# Back-surface light in modulated reflectance from a GaAs wafer

A thin quantum well lies half an in-medium wavelength below the surface of a 350 µm GaAs wafer, polished on both sides. A modulation raises the imaginary part of the well's permittivity by $\delta\varepsilon_2$, so the well absorbs more. At this depth the front reflection then grows, while the light returning from the back surface weakens.

The curves come from a first-order thin-layer model at normal incidence, with refractive index 3.5. The detector collects both beams, and their intensities add because the wafer's interference fringes are unresolved. Changes are given in units of $k_0w\,\delta\varepsilon_2$, where $k_0$ is the vacuum wavenumber and $w$ the well width.

**1. In a nearly transparent wafer, what signal does the detector record?**

At the left edge, subtract the solid salmon curve from the blue line: $0.110-0.165=-0.055$. The total reflectance falls, although the front reflectance rises. The net signal has half the size of the front signal and the opposite sign. The back surface is therefore no small correction here. Its light crosses the well on the way in and again on the way out, and loses intensity each time.

**2. Can the change in $R'$, the front structure's reflectance from below, be neglected?**

At the left edge the yellow curve is only about one-seventh of the dashed one, which shows the part due to the front structure's transmittance $T$. But the signal is a difference. Without the yellow part it would be $0.110-0.144=-0.034$ instead of $-0.055$, an error of nearly 40%.

Now compare where the dashed and solid salmon curves cross the blue line. Between those two absorption coefficients, neglecting $R'$ even gives the wrong sign. By 20 cm⁻¹ the two salmon curves have almost merged, and the neglect is harmless. The $R'$ part dies out sooner because it needs a second reflection from the back, and so another round trip through the absorbing wafer.

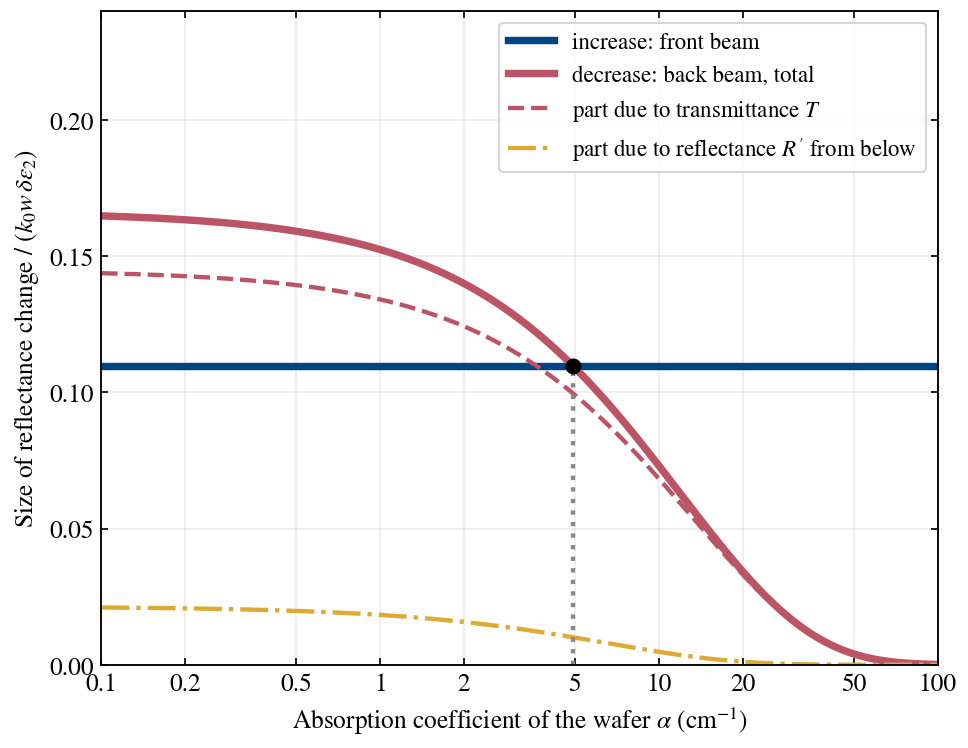

**3. How much must the wafer absorb before the front beam alone describes the signal to within 10%?**

The black dot marks only the end of the sign reversal. There the two changes cancel, and the net signal is zero. For 10% accuracy, the solid salmon curve must fall to one-tenth of the blue line, about 0.011. It does so near $\alpha=35$ cm⁻¹, several times the value at the dot.

With wafer thickness $L=0.035$ cm, the intensity surviving a round trip is then

$$e^{-2\alpha L}=e^{-2\times35\times0.035}=e^{-2.45}\approx0.09 .$$

Between the dot and this point the signal has the sign expected from the front beam, but its size is still noticeably too small.

**4. Suppose the wafer is transparent and you roughen its back instead. How much of the back reflection must be kept from returning to the detector?**

The same curves answer this. Absorption enters the model only by multiplying the back reflectance by $e^{-2\alpha L}$. If roughening can be described by a lower effective back reflectance, each position on the horizontal axis also stands for a fraction of the polished value that remains.

Read $\alpha$ below the black dot and insert it: $2\alpha L\approx0.35$, so the remaining fraction is $e^{-0.35}\approx0.70$. Removing some 30% of the back reflection thus makes the modulation signal vanish, even though the well is still responding. A moderately roughened back can therefore give a weaker signal than a polished one.

The 10% criterion from question 3 translates in the same way: only about 9% of the polished reflectance may remain, so roughly 91% must be removed. For this well depth, that sets the scale for a useful rough back: it has to suppress the returning beam by more than a factor of ten.